# Hanle depolarisation of electron spins in a quantum well

## Statement

A steady pump creates electrons with mean spin $S_0$ along $z$. The electrons recombine with lifetime $\tau$, their spins relax with time $\tau_s$, and a static field $B$ along $x$ makes the spins precess. Under the premises listed below, the steady-state mean spin per electron has the $z$ component

$$S_z(B)=\frac{S_z(0)}{1+(\Omega T_s)^2},\qquad S_z(0)=S_0\frac{T_s}{\tau},\tag{1}$$

where the Larmor frequency $\Omega$ and the spin lifetime $T_s$ are

$$\Omega=\frac{g\mu_B B}{\hbar},\qquad \frac1{T_s}=\frac1\tau+\frac1{\tau_s}.\tag{2}$$

This Hanle curve is a Lorentzian in $B$, with half width at half maximum

$$B_{1/2}=\frac{\hbar}{|g|\mu_B T_s}.\tag{3}$$

When $|g|$ and $S_0$ are known, the width $B_{1/2}$ and the height $S_z(0)$ together give $\tau$ and $\tau_s$ separately.

Route 1 obtains the curve by balancing the gains and losses of the total spin. Route 2 solves the Schrödinger equation for one electron, subjects it to random collisions and averages over its possible histories.

## Conventions and shared premises

The axes are right-handed. The growth axis of the well is $z$, and pump and detected light both travel along $+z$. The field is $B\,\mathbf e_x$, where $B$ may have either sign. Spin is measured in units of $\hbar$, so that $\mathbf s=\boldsymbol\sigma/2$, with $\boldsymbol\sigma$ the Pauli matrices and $[s_x,s_y]=is_z$ and its cyclic permutations. The states $|\uparrow\rangle$ and $|\downarrow\rangle$ have $s_z=+1/2$ and $-1/2$. The Bohr magneton $\mu_B$ is positive, and $\Omega$ carries the sign of $gB$.

**C1. Independent spins.** Each electron carries a spin $1/2$. Apart from the process that relaxes it, which each route specifies for itself, this spin couples to the applied field and to nothing else. There is no mean nuclear field and no exchange field from holes or other electrons.

**C2. One g factor.** The $x$ axis is a principal axis of the $g$ tensor, and the in-plane value $g$ along it is the same for all electrons. The spin Hamiltonian is

$$H=g\mu_B B\,s_x=\hbar\Omega\,s_x.\tag{4}$$

**C3. Steady pumping.** Electrons are created at a constant rate $G$ per unit area, with mean spin $S_0\mathbf e_z$ and $0<|S_0|\le 1/2$. Neither $G$ nor $S_0$ depends on $B$. The well holds no electrons besides those supplied by the pump.

**C4. Recombination at a constant rate.** An electron recombines during a short interval $dt$ with probability $dt/\tau$, whatever its spin, its age, the field and the number of other electrons.

**C5. Optical readout.** The electrons recombine with unpolarised heavy holes of angular momentum $J_z=\pm3/2$. Conservation of angular momentum along $z$ pairs a spin-up electron with a $-3/2$ hole to give a photon of angular momentum $-\hbar$, and a spin-down electron with a $+3/2$ hole to give one of $+\hbar$. The two transitions have equal strength.

By C5 the intensities $I_-$ and $I_+$ of the two circular components are proportional to the densities $n_\uparrow$ and $n_\downarrow$. We define the degree of circular polarisation as

$$P=\frac{I_--I_+}{I_-+I_+}=\frac{n_\uparrow-n_\downarrow}{n_\uparrow+n_\downarrow}=2S_z.\tag{5}$$

The polarisation of the luminescence therefore has the same field dependence as $S_z$. A pump of $-\hbar$ photons that drives the same transition in reverse gives $S_0=+1/2$, provided the electrons keep their spin on entering the population.

## Route 1: balance of the spin density

This route works with two ensemble quantities: the number of electrons per unit area, $n$, and the sum of their spin expectation values per unit area, $\boldsymbol\Sigma$. The mean spin per electron is $\mathbf S=\boldsymbol\Sigma/n$. To the shared premises it adds one of its own.

**R1. Bloch relaxation.** Spin relaxation contributes $-\boldsymbol\Sigma/\tau_s$ to $d\boldsymbol\Sigma/dt$, with the same field-independent $\tau_s$ for all three components. The spin relaxes towards zero, so the model has no thermal polarisation along the field.

### Step 1. The population

By C3 and C4,

$$\frac{dn}{dt}=G-\frac n\tau.\tag{6}$$

The steady density is $n=G\tau$, independent of the field. Any departure from it decays as $e^{-t/\tau}$.

### Step 2. The torque

The Heisenberg equation $d\mathbf s/dt=(i/\hbar)[H,\mathbf s]$ with the Hamiltonian (4) leaves $s_x$ constant. For the other two components it gives

$$\frac{ds_y}{dt}=i\Omega[s_x,s_y]=-\Omega s_z,\qquad \frac{ds_z}{dt}=i\Omega[s_x,s_z]=\Omega s_y.\tag{7}$$

In vector form this is $d\mathbf s/dt=\boldsymbol\Omega\times\mathbf s$, with $\boldsymbol\Omega=\Omega\,\mathbf e_x$. The equation is linear, and by C2 every electron has the same $\boldsymbol\Omega$. Taking expectation values and summing over electrons therefore gives the term $\boldsymbol\Omega\times\boldsymbol\Sigma$ for the spin density.

### Step 3. The balance

The pump adds spin at the rate $GS_0\mathbf e_z$. Recombination does not select by spin, so it removes the same fraction of $\boldsymbol\Sigma$ as of $n$. Adding the torque and the relaxation term,

$$\frac{d\boldsymbol\Sigma}{dt}=GS_0\mathbf e_z+\boldsymbol\Omega\times\boldsymbol\Sigma-\frac{\boldsymbol\Sigma}{\tau}-\frac{\boldsymbol\Sigma}{\tau_s}.\tag{8}$$

The two loss terms combine into $-\boldsymbol\Sigma/T_s$, with $T_s$ as in (2). Differentiating $\mathbf S=\boldsymbol\Sigma/n$ and using (6) and (8) gives

$$\frac{d\mathbf S}{dt}=\frac Gn\left(S_0\mathbf e_z-\mathbf S\right)+\boldsymbol\Omega\times\mathbf S-\frac{\mathbf S}{\tau_s}.\tag{9}$$

The recombination terms have cancelled, since removing electrons at random leaves their mean spin unchanged. The lifetime returns through the steady-state value $G/n=1/\tau$, which is the rate at which old electrons are replaced by freshly polarised ones.

### Step 4. The steady state

Set $d\mathbf S/dt=0$ and $G/n=1/\tau$ in (9). The three components form the linear system

$$A\,\mathbf S=\frac{S_0}{\tau}\mathbf e_z,\qquad A=\begin{pmatrix}1/T_s&0&0\\0&1/T_s&\Omega\\0&-\Omega&1/T_s\end{pmatrix}.\tag{10}$$

The first row gives $S_x=0$ and the second gives $S_y=-\Omega T_sS_z$. Substituting into the third,

$$\left(\frac1{T_s}+\Omega^2T_s\right)S_z=\frac{S_0}{\tau}.$$

The field thus adds $\Omega^2T_s$ to the loss rate of $S_z$: it turns spin from $z$ towards the $y$ axis, where the pump does not replenish it. Solving,

$$S_z=\frac{S_0T_s/\tau}{1+\Omega^2T_s^2},\qquad S_y=-\Omega T_s\,S_z.\tag{11}$$

This is (1). The pump rate $G$ has dropped out. The value of $S_z$ falls to half its zero-field value at $|\Omega|T_s=1$, which is (3).

### Step 5. The steady state is reached

Equation (8) reads $d\boldsymbol\Sigma/dt=GS_0\mathbf e_z-A\boldsymbol\Sigma$. The eigenvalues of $A$ are $1/T_s$ and $1/T_s\pm i\Omega$. None is zero, so the steady state is unique. All have real part $1/T_s$, so any initial departure from the steady spin density decays as $e^{-t/T_s}$, whatever the field. Together with Step 1, this shows that $\mathbf S$ tends to (11) from any initial condition.

## Route 2: average over single-electron histories

This route uses neither the balance equation (8) nor premise R1. It builds spin relaxation from a model of collisions and finds the mean spin by averaging over the birth state, the collisions and the age of an electron.

**R2. Random rotations.** Each electron suffers instantaneous collisions at the times of a Poisson process of rate $\nu$. A collision rotates the spin through a fixed angle $\theta$, with $0<\theta\le\pi$, about an axis $\mathbf u$ drawn uniformly from the unit sphere. The axes are independent of one another, of the collision times and of the spin. Collisions are independent of recombination, and $\nu$ and $\theta$ do not depend on $B$.

The pump is taken to have been on for an infinite time, so that electrons of all ages are present.

### Step 1. Interference of the two Zeeman levels

The eigenstates of (4) are $|\pm\rangle=(|\uparrow\rangle\pm|\downarrow\rangle)/\sqrt2$, with energies $\pm\hbar\Omega/2$. An electron born in $|\uparrow\rangle$ is an equal superposition of the two. At age $t$, if it has had no collision, its state is

$$|\psi(t)\rangle=\frac{e^{-i\Omega t/2}|+\rangle+e^{i\Omega t/2}|-\rangle}{\sqrt2}=\cos\frac{\Omega t}{2}\,|\uparrow\rangle-i\sin\frac{\Omega t}{2}\,|\downarrow\rangle.\tag{12}$$

For a state $a|\uparrow\rangle+b|\downarrow\rangle$ the spin expectation values are $\langle s_x\rangle=\mathrm{Re}(a^*b)$, $\langle s_y\rangle=\mathrm{Im}(a^*b)$ and $\langle s_z\rangle=(|a|^2-|b|^2)/2$. For (12) they are $0$, $-\tfrac12\sin\Omega t$ and $\tfrac12\cos\Omega t$. An electron born in $|\downarrow\rangle$ has the opposite values.

The pump of C3 is represented by births in $|\uparrow\rangle$ and $|\downarrow\rangle$ with probabilities $\tfrac12+S_0$ and $\tfrac12-S_0$. Averaged over these, the spin vector of a collision-free electron is

$$\mathbf v_0(t)=S_0\,(0,\,-\sin\Omega t,\,\cos\Omega t).\tag{13}$$

This is the initial vector $S_0\mathbf e_z$ rotated about $x$ through the angle $\Omega t$.

### Step 2. One collision

A collision applies the operator $e^{-i\theta\,\mathbf u\cdot\mathbf s}$ to the state. It turns the spin vector $\mathbf v$ according to Rodrigues' rotation formula,

$$Q\mathbf v=\mathbf v\cos\theta+(\mathbf u\times\mathbf v)\sin\theta+\mathbf u\,(\mathbf u\cdot\mathbf v)(1-\cos\theta).$$

For axes uniform on the sphere, $\overline{u_i}=0$ and $\overline{u_iu_j}=\delta_{ij}/3$, where the bar denotes the average. The second term averages to zero and the third to $\mathbf v(1-\cos\theta)/3$. Hence

$$\overline{Q}\,\mathbf v=\lambda\mathbf v,\qquad\lambda=\frac{1+2\cos\theta}{3}.\tag{14}$$

On average a collision multiplies the spin vector by a number $\lambda$, which lies in the range $-1/3\le\lambda<1$.

### Step 3. Any number of collisions

Write $R(t)$ for the rotation about $x$ through $\Omega t$. An electron of age $t$ that has collided at the ages $t_1<\dots<t_k$ has the spin vector

$$R(t-t_k)\,Q_k\cdots Q_2\,R(t_2-t_1)\,Q_1\,R(t_1)\,S_0\mathbf e_z.$$

The axes are independent, so each $Q_j$ may be replaced by its average $\lambda$. A number commutes with the rotations, and these then combine into $R(t)$. The average is $\lambda^k\mathbf v_0(t)$, whatever the collision times.

The probability of $k$ collisions by age $t$ is $e^{-\nu t}(\nu t)^k/k!$. Summing over $k$ gives the mean spin of the electrons of age $t$:

$$\mathbf v(t)=\mathbf v_0(t)\,e^{-\nu t}\sum_{k=0}^\infty\frac{(\lambda\nu t)^k}{k!}=\mathbf v_0(t)\,e^{-\nu(1-\lambda)t}.$$

The decay is exponential, and its rate defines the spin relaxation time of this route:

$$\mathbf v(t)=\mathbf v_0(t)\,e^{-t/\tau_s},\qquad\frac1{\tau_s}=\nu(1-\lambda)=\frac{4\nu}{3}\sin^2\frac\theta2.\tag{15}$$

No expansion in $\theta$ or in $\Omega/\nu$ has been made.

### Step 4. The distribution of ages

By C4 an electron survives to age $t$ with probability $e^{-t/\tau}$. Of the $G\,dt$ electrons per unit area born between $t$ and $t+dt$ ago, $Ge^{-t/\tau}dt$ are still present. Dividing by the integral of this over all ages, $G\tau$, gives the normalised age distribution

$$w(t)=\frac1\tau e^{-t/\tau}.\tag{16}$$

Survival is independent of the spin and of the collisions, so the survivors of age $t$ have the mean spin (15).

### Step 5. The average over ages

The mean spin of the population is $\mathbf S=\int_0^\infty w(t)\,\mathbf v(t)\,dt$. Its $x$ component vanishes by (13). The other two combine into one complex number, since $v_z-iv_y=S_0e^{i\Omega t}e^{-t/\tau_s}$. Then

$$S_z-iS_y=\frac{S_0}{\tau}\int_0^\infty e^{-t/\tau}e^{-t/\tau_s}e^{i\Omega t}\,dt=\frac{S_0}{\tau}\,\frac{1}{1/T_s-i\Omega}=S_0\frac{T_s}{\tau}\,\frac{1+i\Omega T_s}{1+\Omega^2T_s^2}.\tag{17}$$

The real part is (1), and the imaginary part gives $S_y=-\Omega T_sS_z$. Both agree with (11).

In this route the two rates add because the survival probability and the spin decay factor multiply. The field leaves the length of $\mathbf v(t)$ unchanged at every age. It depolarises the population by pointing electrons of different ages in different directions. The half width (3) is the field at which the Zeeman splitting $\hbar|\Omega|$ equals $\hbar/T_s$.

## Separating the two times

Define the fraction of the pumped spin that remains at zero field,

$$r=\frac{S_z(0)}{S_0}=\frac{P(0)}{2S_0}=\frac{T_s}{\tau}=\frac{\tau_s}{\tau+\tau_s}.$$

For finite positive times, $0<r<1$. The width gives $T_s$ through (3). The height then gives $1/\tau=r/T_s$, and (2) leaves $1/\tau_s=(1-r)/T_s$. Thus

$$T_s=\frac{\hbar}{|g|\mu_BB_{1/2}},\qquad\tau=\frac{T_s}{r},\qquad\tau_s=\frac{T_s}{1-r}.\tag{18}$$

Both $|g|$ and $S_0$ must be supplied from outside, because the curve fixes just the two combinations $|g|T_s$ and $S_0T_s/\tau$. Logarithmic differentiation of (18) gives the first-order effect of errors in the inputs:

$$\frac{\delta\tau}{\tau}=-\frac{\delta|g|}{|g|}-\frac{\delta B_{1/2}}{B_{1/2}}-\frac{\delta r}{r},\qquad\frac{\delta\tau_s}{\tau_s}=-\frac{\delta|g|}{|g|}-\frac{\delta B_{1/2}}{B_{1/2}}+\frac{r}{1-r}\,\frac{\delta r}{r}.\tag{19}$$

An error in $|g|$ or in the width scales both times alike. An error in $r$ moves them in opposite directions, and its effect on $\tau_s$ grows without bound as $r\to1$.

The area under the curve is

$$\int_{-\infty}^{\infty}S_z\,dB=\pi S_z(0)B_{1/2}=\frac{\pi\hbar S_0}{|g|\mu_B\tau}.\tag{20}$$

It does not contain $\tau_s$. Faster spin relaxation lowers the curve and broadens it by the same factor.

Since $S_z$ is even in $\Omega$, it carries no information on the sign of $g$. The component $S_y$ is odd in $\Omega$: for $S_0>0$ and $B>0$, a negative $g$ gives $S_y>0$. Its magnitude is largest at $|B|=B_{1/2}$, where it equals $|S_z(0)|/2$.

### Worked example

Take a model quantum well of the CdTe/CdMgTe type, with an assumed in-plane $g$ factor of −1.6 and an assumed pumped spin $S_0$ of 0.5. The made-up readings are a zero-field polarisation $P(0)$ of 0.6 and a half width of 50 mT. All the times that follow belong to this model.

The field $B$ is swept through both signs in the plot, which shows the two components (11) for this well, with $g$ = −1.6, $S_0$ = 0.5 and both times held fixed. The even component $S_z$ peaks at 0.300 and falls to half that value at $|B|=B_{1/2}$ = 50 mT, where the odd component $S_y$ reaches its largest magnitude, also 0.150. Because $g$ is negative, $S_y$ is positive for $B>0$, and beyond the half width it falls off more slowly than $S_z$.

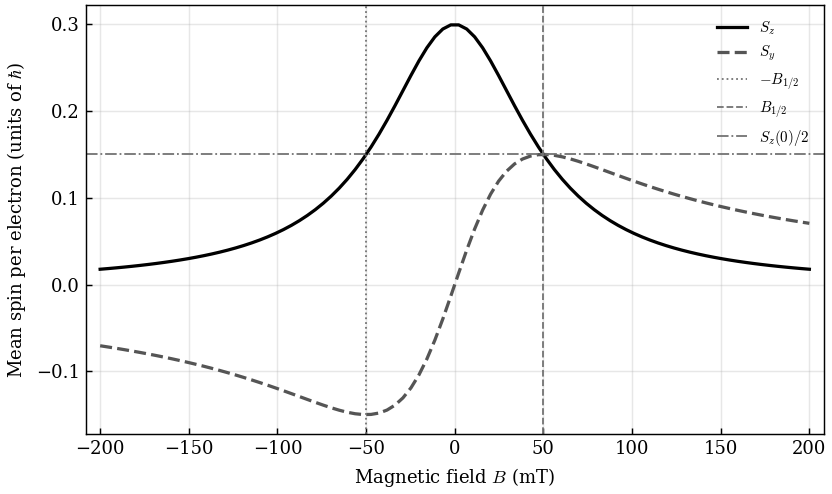

The retained fraction is $r$ = 0.600. Equation (18) gives $T_s$ = 142 ps, $\tau$ = 237 ps and $\tau_s$ = 355 ps. Equations (5) and (11) then give the following values.

| $B$ (mT) | $\Omega T_s$ | $S_y$ | $S_z$ | $P$ |
|---|---|---|---|---|
| 0 | 0 | 0 | 0.300 | 0.600 |
| 20 | −0.400 | 0.103 | 0.259 | 0.517 |
| 50 | −1 | 0.150 | 0.150 | 0.300 |
| 150 | −3 | 0.0900 | 0.0300 | 0.0600 |

If the assumed $S_0$ is lowered to 0.4 with the same readings, $T_s$ is unchanged but $r$ becomes 0.750. The lifetime shortens to 190 ps and the spin relaxation time lengthens to 569 ps. The two sets of parameters produce the same curve $P(B)$.

## What each route assumes

Both routes use C1 to C4 for the spin, and C5 to convert it into a polarisation. They differ in how relaxation enters and in the step at which each premise is needed.

### Route 1: closed equations with constant rates

Route 1 assumes that the rates of change of $n$ and $\boldsymbol\Sigma$ are fixed by their present values. This is the content of C4 and R1, and it is why the ages of the electrons never appear. No mechanism of relaxation is specified. The exponential decay, its isotropy and its independence of the field are all postulated.

Isotropy can be dropped within the same method. Let relaxation be diagonal in $x$, $y$, $z$, with times $\tau_{s,x}$, $\tau_{s,y}$, $\tau_{s,z}$, and put $1/T_j=1/\tau+1/\tau_{s,j}$. The diagonal entries of $A$ become $1/T_j$. The second row of (10) now gives $S_y=-\Omega T_yS_z$, and the third gives

$$S_z=\frac{S_0T_z/\tau}{1+\Omega^2T_yT_z}.\tag{21}$$

The curve is still a Lorentzian. Its height is set by $T_z$ and its width by $\sqrt{T_yT_z}$. Applying (18) to it uses $r=T_z/\tau$ and $1-r=T_z/\tau_{s,z}$, and returns the apparent times

$$\tau^{\rm app}=\tau\sqrt{T_y/T_z},\qquad\tau_s^{\rm app}=\tau_{s,z}\sqrt{T_y/T_z}.$$

A Lorentzian shape is therefore no test of isotropy, and (18) requires $\tau_{s,y}=\tau_{s,z}$. In the model well, keep $\tau$ = 237 ps and $\tau_{s,z}$ = 355 ps, and assume that $\tau_{s,y}$ is 2 times $\tau_{s,z}$. The half width becomes 44.7 mT, and both apparent times are too long by a factor of 1.12.

### Route 2: independent random events

Route 2 assumes a mechanism, R2, and derives from it the three properties that Route 1 postulates.

- Poisson statistics turn the sum over $\lambda^k$ into an exponential.
- Uniformly distributed axes make the averaged collision a multiple of the identity, so that all components decay alike and the precession can be factored out.
- Instantaneous collisions leave no time for precession during a collision. With $\nu$ and $\theta$ independent of $B$, the time $\tau_s$ in (15) is then independent of $B$.

The collision parameters enter (17) through the single combination (15), so the curve cannot separate them. In the model well, an assumed angle of 0.1 rad with a mean interval $1/\nu$ of 1.18 ps gives the same $\tau_s$, and the same curve, as an angle of $\pi$ with a mean interval of 474 ps.

The constant recombination rate of C4 is not used before Step 4, so it can be dropped within this method. Let $F(t)$ be any field-independent survival probability with $F(0)=1$ and finite mean lifetime $\bar\tau=\int_0^\infty F\,dt$, with survival still independent of spin and collisions. The argument of Step 4 gives $w=F/\bar\tau$, and

$$S_z=\frac{S_0}{\bar\tau}\int_0^\infty F(t)\,e^{-t/\tau_s}\cos\Omega t\,dt.\tag{22}$$

The Hanle curve is thus the Fourier cosine transform of $F(t)e^{-t/\tau_s}$. By the uniqueness theorem for Fourier transforms of integrable functions, a Lorentzian requires this product, and hence $F$, to be exponential. Within the collision model, a Lorentzian $S_z(B)$ does imply a constant recombination rate.

The readout (5) also depends on that rate. If every recombination has the same chance of giving a detected photon, the light samples the ages at which electrons die, with density $-dF/dt$. The population samples the ages of the living electrons, with density $F/\bar\tau$. Equating the two gives $dF/dt=-F/\bar\tau$, whose solution is the exponential of C4.

For other survival laws the two averages can differ. Let every electron live for the same time $t_0$, with no collisions. Equation (22) gives $S_z=S_0\sin(\Omega t_0)/(\Omega t_0)$, whereas the light comes from electrons of age $t_0$ and has $P=2S_0\cos\Omega t_0$. Both change sign as the field rises, and $P$ is no longer $2S_z$.

### The premises side by side

| Ingredient | Route 1 | Route 2 |
|---|---|---|
| Precession | Torque from the Heisenberg equation | Interference of two Zeeman levels |
| Exponential spin decay | Postulated in R1 | Derived from Poisson collisions |
| Isotropy of relaxation | Postulated; dropping it gives (21) | Derived from uniform collision axes |
| Constant recombination rate | Closes (6) and (8) | Fixes the age distribution; dropping it gives (22) |
| Steady state | Shown to be reached from any initial state | Pump on for an infinite time |